# Modified effective-range theory for the polarisation potential

## Premises and claim

**Student:** An electron far from a hydrogen atom sees a neutral object. Where does a potential $-\alpha/(2r^4)$ come from?

**Lecturer:** Use atomic units, a fixed nucleus and non-relativistic electrons. Put the atom in a uniform field $F$ along $z$, so that its electron, at distance $\rho$ from the nucleus, has the extra energy $Fz$. With the ground state $\psi_0=e^{-\rho}/\sqrt\pi$, the first-order equation $(H_0-E_0)\psi_1=-Fz\psi_0$ is solved by $\psi_1=-F(\rho+\rho^2/2)\cos\theta\,\psi_0$. The moments $\langle\rho^2\rangle=3$ and $\langle\rho^3\rangle=15/2$ give the second-order energy

$$\langle\psi_0|Fz|\psi_1\rangle=-\frac{F^2}{3}\left(\langle\rho^2\rangle+\frac12\langle\rho^3\rangle\right)=-\frac94F^2 .$$

Writing this as $-\alpha F^2/2$ gives the polarisability $\alpha=9/2$. An electron at distance $r$ produces a field of strength $1/r^2$ at the atom, and we take the resulting energy $V=-\alpha/(2r^4)$ as the potential outside a radius $R$. The derivations will hold for any $\alpha>0$.

**Student:** In the triplet state the spatial wave function is antisymmetric in the two electrons. Your local potential does not contain that.

**Lecturer:** We put it into a boundary condition. Consider elastic s-wave scattering at energy $k^2/2$, with reduced radial function $u(r)$, and define the length $\beta=\sqrt\alpha$. The phase shift is defined modulo $\pi$ by $u\propto\sin(kr+\delta_0)$ at large $r$. There are three premises.

Premise 1 is that for $r>R$

$$u''+\left(k^2+\frac{\beta^2}{r^4}\right)u=0 . \tag{1}$$

Premise 2 is that everything inside $R$, exchange included, enters through real boundary values $u(R)$ and $u'(R)$. They are not both zero at $k=0$, and they differ from their zero-energy values by $O(k^2)$.

For the third, note that $r\cos(\beta/r)$ and $r\sin(\beta/r)$ solve (1) at $k=0$. Premise 3 is that the physical zero-energy solution contains the first of these, so that it can be normalised as

$$u_0=r\cos\frac\beta r-\frac a\beta\,r\sin\frac\beta r=r-a-\frac{\beta^2}{2r}+O(r^{-2}) . \tag{2}$$

This defines a finite scattering length $a$.

**Student:** Then why not use the ordinary expansion $k\cot\delta_0=-1/a+r_ek^2/2$?

**Lecturer:** Bethe's formula gives the effective range $r_e$ as $2/a^2$ times the integral of $(r-a)^2-u_0^2$ over $r$. By (2) that integrand tends to $\beta^2$ at large $r$, so the integral diverges. The expansion that takes its place, for $k\to0$ at fixed interaction, is

$$\tan\delta_0=-ak-\frac\pi3\alpha k^2-\frac43\alpha a\,k^3\ln(\beta k)+O(k^3). \tag{3}$$

**Student:** Why should the length in the logarithm be $\beta$ and not $R$?

**Lecturer:** Replacing $\beta$ by another fixed length changes (3) by a constant times $k^3$, which belongs to the remainder. In atomic units you may therefore write $\ln k$. The claim concerns the three coefficients, and we derive them twice.

## First route: the variable-phase equation

**Lecturer:** Follow the phase as it accumulates with distance. Take the free solutions

$$s=\frac{\sin kr}{k},\qquad c=\cos kr,$$

which obey $s'=c$, $c'=-k^2s$ and $c^2+k^2s^2=1$. Define two functions $A(r)$ and $T(r)$ by

$$u=A\,(s+Tc),\qquad u'=A\,(c-k^2Ts),$$

so that $T=(cu-su')/(cu'+k^2su)$. Comparison with $\sin(kr+\delta_0)$ shows that $T(\infty)=\tan\delta_0/k$.

The second definition must be the derivative of the first, and $u$ must satisfy (1). These two conditions read

$$A'(s+Tc)+AT'c=0,$$

$$A'(c-k^2Ts)-k^2AT's=-\frac{\beta^2}{r^4}A\,(s+Tc).$$

Multiply the first by $c-k^2Ts$ and the second by $s+Tc$, and subtract. The terms in $A'$ cancel, and the factor of $AT'$ is $c^2+k^2s^2=1$. Hence

$$T'=\frac{\beta^2}{r^4}\,w^2,\qquad w=s+Tc . \tag{4}$$

At $k=0$ we have $s=r$ and $c=1$. I call the solution there $T_0$, and write $w_0=r+T_0$. From (2),

$$T_0=\frac{u_0}{u_0'}-r=-a+O(1/r). \tag{5}$$

**Student:** Equation (4) is a Riccati equation, and its solutions can have poles. How can you expand something that may pass through infinity?

**Lecturer:** By starting outside the poles. Choose a radius $r_0$, independent of $k$, that exceeds both $R$ and $3\beta$ and satisfies $|T_0(r_0)|<r_0/2$. Equation (5) makes this possible. On the finite interval from $R$ to $r_0$, equation (1) is linear and depends analytically on $k^2$, as do $s$ and $c$. Premise 2 then gives

$$T(r_0)=T_0(r_0)+O(k^2),$$

so $|T(r_0)|<r_0/2$ for small $k$ as well.

Now go outwards. As long as $|T|\le r_0$, the inequality $|s|\le r$ gives $|w|\le2r$, and (4) gives $0\le T'\le4\beta^2/r^2$. The total growth of $T$ is then at most $4\beta^2/r_0$, which is less than $r_0/2$. So $|T|$ cannot reach $r_0$, and $T$ has a finite limit at infinity. The same holds for $T_0$.

**Student:** Then expand $s$ and $c$ in powers of $k^2$ and integrate. That produces even powers of $k$ in $T(\infty)$, whereas (3) needs an odd one.

**Lecturer:** The first correction to $s^2$ is $-k^2r^4/3$. Divided by $r^4$ it is a constant, and its integral to infinity diverges. We must keep the trigonometric functions whole in the terms where that happens and bound the other terms.

Start with a bound on $D=T-T_0$. We have

$$w-w_0=(s-r)+T_0(c-1)+Dc .$$

Use $|s-r|\le k^2r^3/6$, $|c-1|\le k^2r^2/2$ and $|T_0|\le r$. They give $|w-w_0|\le\frac23k^2r^3+|D|$, while $|w+w_0|\le4r$. Subtracting the zero-energy form of (4) from (4) therefore yields

$$|D'|\le\frac83\beta^2k^2+\frac{4\beta^2}{r^3}|D| .$$

The coefficient of $|D|$ has the finite integral $2\beta^2/r_0^2$ from $r_0$ to infinity. Grönwall's inequality then gives

$$|D(r)|\le\left[|D(r_0)|+\frac83\beta^2k^2(r-r_0)\right]e^{2\beta^2/r_0^2}\le Ck^2r, \tag{6}$$

with $C$ independent of $k$ and $r$.

**Student:** That bound grows without limit, and you want $D$ at infinity.

**Lecturer:** It will be used under an integral with the weight $r^{-4}$. Since $D(\infty)=\tan\delta_0/k+a$,

$$\frac{\tan\delta_0}{k}+a=D(r_0)+\beta^2\int_{r_0}^\infty\frac{w^2-w_0^2}{r^4}\,dr . \tag{7}$$

Multiply out the squares and sort the terms:

$$w^2-w_0^2=(s^2-r^2)-2a\,(sc-r)+E,$$

$$E=2(T_0+a)(sc-r)+2Dsc+D\,(T+T_0)\,c^2-T_0^2k^2s^2 .$$

Each term of $E$ is bounded by a constant times $k^2r^2$. For the first, use (5) and $|sc-r|\le\frac23k^2r^3$. For the second and third, use (6). For the fourth, use $|s|\le r$ and the bound on $T_0$. The integral of $E/r^4$ is therefore $O(k^2)$, and so is $D(r_0)$. With $x=kr$, equation (7) becomes

$$\frac{\tan\delta_0}{k}=-a+\beta^2k\,I_1-2a\beta^2k^2I_2+O(k^2), \tag{8}$$

$$I_1=\int_{kr_0}^\infty\frac{\sin^2x-x^2}{x^4}\,dx,\qquad I_2=\int_{kr_0}^\infty\frac{\sin x\cos x-x}{x^4}\,dx .$$

**Student:** Both integrals still contain your arbitrary radius $r_0$.

**Lecturer:** It moves into the remainder. The integrand of $I_1$ tends to $-1/3$ at the origin, so lowering the limit to zero changes $I_1$ by $O(k)$. Put $g=\sin^2x-x^2$, for which $g'''=-4\sin2x$, and integrate by parts three times. The boundary terms vanish, because $g$ behaves as $-x^4/3$ at the origin and as $-x^2$ at infinity. Dirichlet's integral finishes the calculation:

$$\int_0^\infty\frac{g}{x^4}\,dx=\frac16\int_0^\infty\frac{g'''}{x}\,dx=-\frac23\int_0^\infty\frac{\sin2x}{x}\,dx=-\frac\pi3 .$$

The integrand of $I_2$ is $-2/(3x)+O(x)$ near the origin and is integrable at infinity. Splitting the range at $x=1$ gives

$$I_2=\frac23\ln(kr_0)+O(1)=\frac23\ln(\beta k)+O(1).$$

Insert both results in (8):

$$\frac{\tan\delta_0}{k}=-a-\frac\pi3\beta^2k-\frac43a\beta^2k^2\ln(\beta k)+O(k^2).$$

With $\beta^2=\alpha$, this is (3).

## Second route: a Bessel series with a shifted index

**Student:** That argument depends on your sorting of the terms. Can you get the coefficients without the phase equation and without those two integrals?

**Lecturer:** Yes, by constructing the solutions of (1) at finite $k$. Put $x=kr$, $q=\beta k$ and $u=\sqrt x\,f(x)$. Then (1) becomes

$$x^2\frac{d^2f}{dx^2}+x\frac{df}{dx}+\left(x^2-\frac14\right)f+\frac{q^2}{x^2}f=0 . \tag{9}$$

By Bessel's equation, the part without $q$ turns $J_\mu(x)$ into $(\mu^2-\frac14)J_\mu(x)$. For the last term, apply the recurrence $J_\mu/x=(J_{\mu-1}+J_{\mu+1})/(2\mu)$ twice:

$$\frac{J_\mu}{x^2}=\frac{J_{\mu-2}}{4\mu(\mu-1)}+\frac{J_\mu}{2(\mu^2-1)}+\frac{J_{\mu+2}}{4\mu(\mu+1)} . \tag{10}$$

So (9) couples orders that differ by 2, and we try

$$f=\sum_{n=-\infty}^{\infty}d_nJ_{\mu_n}(x),\qquad\mu_n=\nu+2n,\qquad d_0=1,$$

with an index $\nu$ still to be found. The coefficient of each $J_{\mu_n}$ vanishes if

$$B_nd_n+q^2\left(G_n^+d_{n+1}+G_n^-d_{n-1}\right)=0, \tag{11}$$

$$B_n=\mu_n^2-\frac14+\frac{q^2}{2(\mu_n^2-1)},\qquad G_n^\pm=\frac1{4(\mu_n\pm1)(\mu_n\pm2)} .$$

**Student:** For an s wave the index is $1/2$. What entitles you to change it?

**Lecturer:** The coefficients have to fall off in both directions, and that imposes a condition on $\nu$. For $n>0$ write (11) as

$$\frac{d_n}{d_{n-1}}=-\frac{q^2G_n^-}{B_n+q^2G_n^+\,d_{n+1}/d_n},$$

and iterate it as a continued fraction, taking the solution whose ratios tend to zero. For $n<0$ do the same in the opposite direction. If $\nu$ is near $1/2$ and $q$ is small, $B_n$ stays away from zero for every $n\ne0$ and grows as $n^2$, while $G_n^\pm$ falls as $n^{-2}$. The continued fractions then converge, and each step outwards multiplies the coefficient by $O(q^2/n^4)$. Thus $d_n$ is $q^{2|n|}$ times an analytic function of $q^2$ and $\nu$, and

$$|d_n|\le\frac{(Kq^2)^{|n|}}{(|n|!)^4}$$

for some constant $K$.

We have not yet used the row $n=0$. Since $d_{\pm1}=O(q^2)$, it reads

$$\nu^2-\frac14+\frac{q^2}{2(\nu^2-1)}+O(q^4)=0 .$$

The value $\nu=1/2$ fails to satisfy it for small nonzero $q$. By the implicit function theorem there is a root near $1/2$ that is analytic in $q^2$. Putting $\nu^2-1=-3/4$ in the third term gives $\nu^2-\frac14=\frac23q^2+O(q^4)$, or

$$\nu=\frac12+\frac23q^2+O(q^4). \tag{12}$$

**Student:** Bessel functions of large negative order are huge. Does your series converge at all? And you need a second solution.

**Lecturer:** For $x$ above any fixed positive value, $\sqrt x\,|J_{\pm\mu_n}(x)|$ is bounded by $(|n|!)^2$ times a constant to the power $|n|+1$, which is the growth of $\Gamma(|\mu_n|)$. The fourth power of the factorial in $d_n$ overcomes this. The series converges uniformly there, and we may take the limit of large $x$ term by term.

For the second solution, reverse the sign of every order. This leaves $B_n$ unchanged, exchanges $G_n^+$ with $G_n^-$, and also exchanges the two neighbours of each order. The same $d_n$ therefore serve again, and we have

$$u_\pm=\sqrt{\frac{\pi x}{2}}\sum_nd_nJ_{\pm\mu_n}(x).$$

At large $x$, $\sqrt{\pi x/2}\,J_\mu(x)$ approaches $\cos(x-\mu\pi/2-\pi/4)$. Changing the order by $2n$ multiplies this by $(-1)^n$. Both series thus acquire the same amplitude $S=\sum_n(-1)^nd_n=1+O(q^2)$, and

$$u_+\to S\sin(x-\eta),\qquad u_-\to S\cos(x+\eta),\qquad\eta=\frac\pi2\left(\nu-\frac12\right). \tag{13}$$

**Student:** The boundary condition sits at $r=R$, where $x$ is small. There the terms of negative order blow up as $k\to0$, so you cannot keep just $n=0$.

**Lecturer:** We keep them all. The function $J_\mu(x)$ is $x^\mu$ times a power series in $x^2$. A term whose order is lowered by $2m$ has the extra factor $x^{-2m}$, but its coefficient carries $q^{2m}$, and $q/x=\beta/r$ does not depend on $k$. Taking out the common power of $k$ leaves

$$u_\pm=q^{1/2\pm\nu}\,\varphi_\pm(r,k^2),$$

where $\varphi_\pm$ are analytic in $k^2$ at fixed $r$, by the same factorial bound.

At $k=0$ the surviving terms are the one with $n=0$ and those of lowered order. With $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(1/2)=\sqrt\pi$, the term $n=0$ contributes $r/\beta$ to $\varphi_+$ and $1$ to $\varphi_-$. The others multiply these by power series in $\beta^2/r^2$ that start with 1. Both functions solve (1) at zero energy, so these leading terms identify them:

$$\varphi_+(r,0)=\frac r\beta\cos\frac\beta r,\qquad\varphi_-(r,0)=\frac r\beta\sin\frac\beta r .$$

Write the physical solution as $u\propto\varphi_+-\lambda\varphi_-$. The boundary values fix

$$\lambda=\left.\frac{\varphi_+u'-\varphi_+'u}{\varphi_-u'-\varphi_-'u}\right|_{r=R}.$$

By premise 3 the denominator is nonzero at $k=0$. Premise 2 and comparison with (2) then give $\lambda=a/\beta+O(k^2)$.

**Student:** So far every quantity is a function of $k^2$. I see no logarithm.

**Lecturer:** It enters when we return from $\varphi_\pm$ to $u_\pm$, because the two carry different powers of $q$:

$$u\propto u_+-\Lambda u_-,\qquad\Lambda=\lambda\,q^{2\nu}.$$

By (13), this combination behaves at large $x$ as

$$(\cos\eta+\Lambda\sin\eta)\sin x-(\sin\eta+\Lambda\cos\eta)\cos x .$$

The ratio of the coefficient of $\cos x$ to that of $\sin x$ is

$$\tan\delta_0=-\frac{\tan\eta+\Lambda}{1+\Lambda\tan\eta} . \tag{14}$$

Now use (12). It gives

$$\tan\eta=\frac\pi3q^2+O(q^4),\qquad q^{2\nu}=q\left[1+\frac43q^2\ln q+O(q^4\ln^2q)\right],$$

and therefore

$$\Lambda=ak+\frac43a\beta^2k^3\ln(\beta k)+O(k^3).$$

The denominator of (14) is $1+O(k^3)$ and the numerator is $O(k)$, so the denominator first affects $\tan\delta_0$ at order $k^4$. What remains is $-\Lambda-\tan\eta$, which is (3) again. The term in $k^2$ is the phase displacement caused by the shift of the index, and the logarithm comes from the same shift in the exponent of $q$.

## Cross section and zero of the phase shift

**Student:** What does the term in $k^2$ do to the cross section?

**Lecturer:** The s-wave cross section of the triplet channel, taken without a spin weight, is $\sigma_0=4\pi\sin^2\delta_0/k^2$. Use $\sin^2\delta_0=\tan^2\delta_0/(1+\tan^2\delta_0)$ and square (3):

$$\sigma_0=4\pi\left[a^2+\frac{2\pi}3\alpha ak+\frac83\alpha a^2k^2\ln(\beta k)+O(k^2)\right]. \tag{15}$$

For $a\ne0$ the cross section leaves its threshold value linearly in $k$, that is, as the square root of the energy. It rises if $a>0$ and falls if $a<0$. For negative $a$ the first two terms of (3) cancel at

$$k_*=\frac{3|a|}{\pi\alpha}. \tag{16}$$

**Student:** You have balanced two different orders of an expansion about $k=0$. Why should the higher terms be small at that point?

**Lecturer:** That takes a further premise, namely $|a|\ll\beta$. Consider a family of interiors for which $a$ tends to zero from below, while one radius $r_0$ and one bound in premise 2 serve for all members. The estimates of the first route then give a common constant in the remainder of (3). Put $k=yk_*$ with $y$ of order one, and divide (3) by $k|a|$. The logarithmic term becomes of order $(a/\beta)^2\ln(\beta/|a|)$ and the remainder of order $|a|/\beta$, so

$$\frac{\tan\delta_0}{k|a|}=1-y+O(|a|/\beta).$$

The left side is continuous in $y$ and changes sign at $y=1+O(|a|/\beta)$. There $\delta_0$ vanishes modulo $\pi$, and $\sigma_0$ vanishes with it. For $a>0$ the first two terms of (3) have the same sign and cannot cancel.

## A hard-wall model of the triplet channel

**Student:** A factor $\ln(\beta k)$ changes slowly. Can you separate the third term from the remainder in an actual calculation?

**Lecturer:** Model the exclusion of the incoming electron from the atom by a hard wall, $u(R)=0$ and $u'(R)=1$, at an assumed radius of 2.5 bohr, and keep $\alpha=9/2$. The numbers that follow belong to this model. Setting $u_0(R)=0$ in (2) gives

$$a=\beta\cot\frac\beta R ,$$

which is 1.869 bohr, with $\beta$ equal to 2.121 bohr. The wall also fixes $\Lambda=u_+(R)/u_-(R)$, so we can evaluate (14) numerically from the recurrence (11) and the Bessel series.

How much of the phase shift do we miss without the logarithm? The figure shows $-\tan\delta_0/k$ against $k$ for $R$ equal to 2.5 bohr and $\alpha=9/2$: the first two terms of (3) give a straight line rising from $a$, while the full result (14) bends below it. The logarithmic term supplies nearly all of this bend, so that at 0.1 per bohr it reduces the error from 0.17 bohr to 0.0087 bohr.

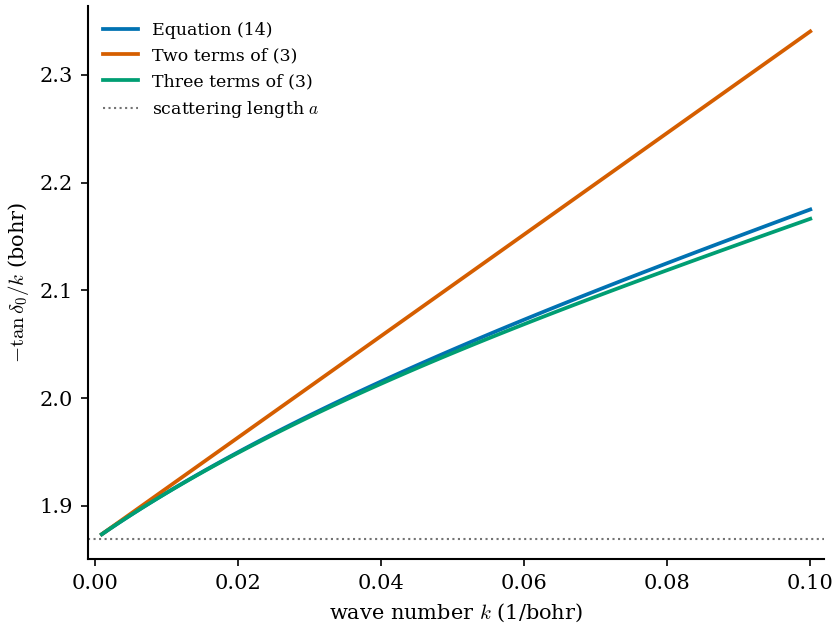

The three middle columns of the table give $-\tan\delta_0/k$ in bohr. The last gives the remainder, which is (14) minus the three terms of (3), divided by $k^3$.

| $k$ (1/bohr) | Two terms of (3) | Three terms of (3) | Equation (14) | Remainder over $k^3$ |
|---|---|---|---|---|
| 0.001 | 1.87378 | 1.87372 | 1.87372 | -1.67 |
| 0.003 | 1.88321 | 1.88270 | 1.88271 | -1.64 |
| 0.01 | 1.91620 | 1.91187 | 1.91203 | -1.56 |
| 0.03 | 2.01044 | 1.98264 | 1.98389 | -1.39 |
| 0.1 | 2.34031 | 2.16643 | 2.17508 | -0.87 |

The last column settles to a constant as $k$ decreases, whereas a wrong coefficient of the logarithm would make it drift in proportion to $\ln k$. To isolate that coefficient, form $(\tan\delta_0+ak+\pi\alpha k^2/3)/k^3$ from (14). Between the wave numbers 0.0001 and 0.001 per bohr its mean slope against $\ln k$ is −11.21, and the value of $-\frac43\alpha a$ is −11.21.

At a wave number of 0.03 per bohr, an energy of 12.2 meV, equation (14) makes the cross section 1.123 times its threshold value. The first two terms of (15) give the factor 1.151, and its three terms give 1.122.

**Student:** This model has $a>0$, so it does not test (16).

**Lecturer:** Move the wall slightly inside $2\beta/\pi$, which is 1.350 bohr, so that the cotangent turns negative. For an assumed radius of 1.3 bohr, $a$ is −0.130 bohr and $k_*$ is 0.0275 per bohr. The zero of (14) lies at 1.049 times $k_*$. For an assumed radius of 1.34 bohr, $a$ is −0.0260 bohr and $k_*$ is 0.00553 per bohr. The zero now lies at 1.011 times $k_*$, so the ratio moves towards 1 as $|a|/\beta$ decreases.

## What each route assumes

**Student:** Both routes used (2). In what sense are they independent?

**Lecturer:** They share the three premises and the zero-energy solution that defines $a$. After that they have no step in common. The first obtains $\pi/3$ from Dirichlet's integral and $4/3$ from a Taylor coefficient of $\sin x\cos x$. The second obtains both from the coefficient $2/3$ in (12), multiplied once by $\pi/2$ and once by 2. Neither treats the potential as weak near the atom, since $\beta/R$ is unrestricted and (2) contains all its powers.

**Student:** Does the first route need the tail to be a pure inverse fourth power?

**Lecturer:** It needs less. It assumes that $kr_0$ is small, and its estimates use a bound on the potential along the real axis. Replace $\beta^2/r^4$ in (1) by $\beta^2/r^4+W(r)$, where $W$ is independent of energy and bounded by a constant times $r^{-5}$. The bound on $T$, equation (5) and inequality (6) survive with other constants, and $a$ now means the scattering length of the whole potential. Equation (7) gains the integral of $W\,(w^2-w_0^2)$.

Since $|w^2-w_0^2|$ is at most a constant times $k^2r^4$, any $W=O(r^{-6})$ adds $O(k^2)$ to (7), and (3) keeps its form. For $W=\gamma/r^5$, however, the piece $s^2-r^2$ adds

$$\gamma k^2\int_{kr_0}^\infty\frac{\sin^2x-x^2}{x^5}\,dx=\frac\gamma3k^2\ln(kr_0)+O(k^2).$$

The coefficient of $k^3\ln k$ in $\tan\delta_0$ then becomes $-\frac43\alpha a+\gamma/3$. So the first route extends (3) to tails with corrections of order $r^{-6}$, and it shows that a term in $r^{-5}$ has to be excluded. It bounds the remainder without evaluating it.

**Student:** And the second route?

**Lecturer:** It uses premise 1 as stated, because the three-term recurrence (11) rests on the identity (10) for that particular power. It also assumes that $\beta k$ is small enough for the continued fractions to converge and for $\nu$ to stay near $1/2$. In return it gives (14), in which the interior enters through the single function $\lambda$. If the boundary values are analytic in $k^2$, so is $\lambda$, and every logarithm in the expansion of $\tan\delta_0$ then comes from the factor $q^{2\nu}$.

**Student:** Where does each route use the finiteness of $a$?

**Lecturer:** Without premise 3 the zero-energy solution is proportional to $r\sin(\beta/r)$. In the first route $T_0$ then grows as $3r^3/\beta^2$, and (5), on which the choice of $r_0$ rested, is lost. In the second route the denominator of $\lambda$ vanishes at $k=0$, so $\lambda$ has no finite limit. Equations (3) and (15) are therefore results for $k\to0$ at fixed finite $a$, and the position (16) of the zero requires in addition that $a$ be negative with $|a|\ll\beta$.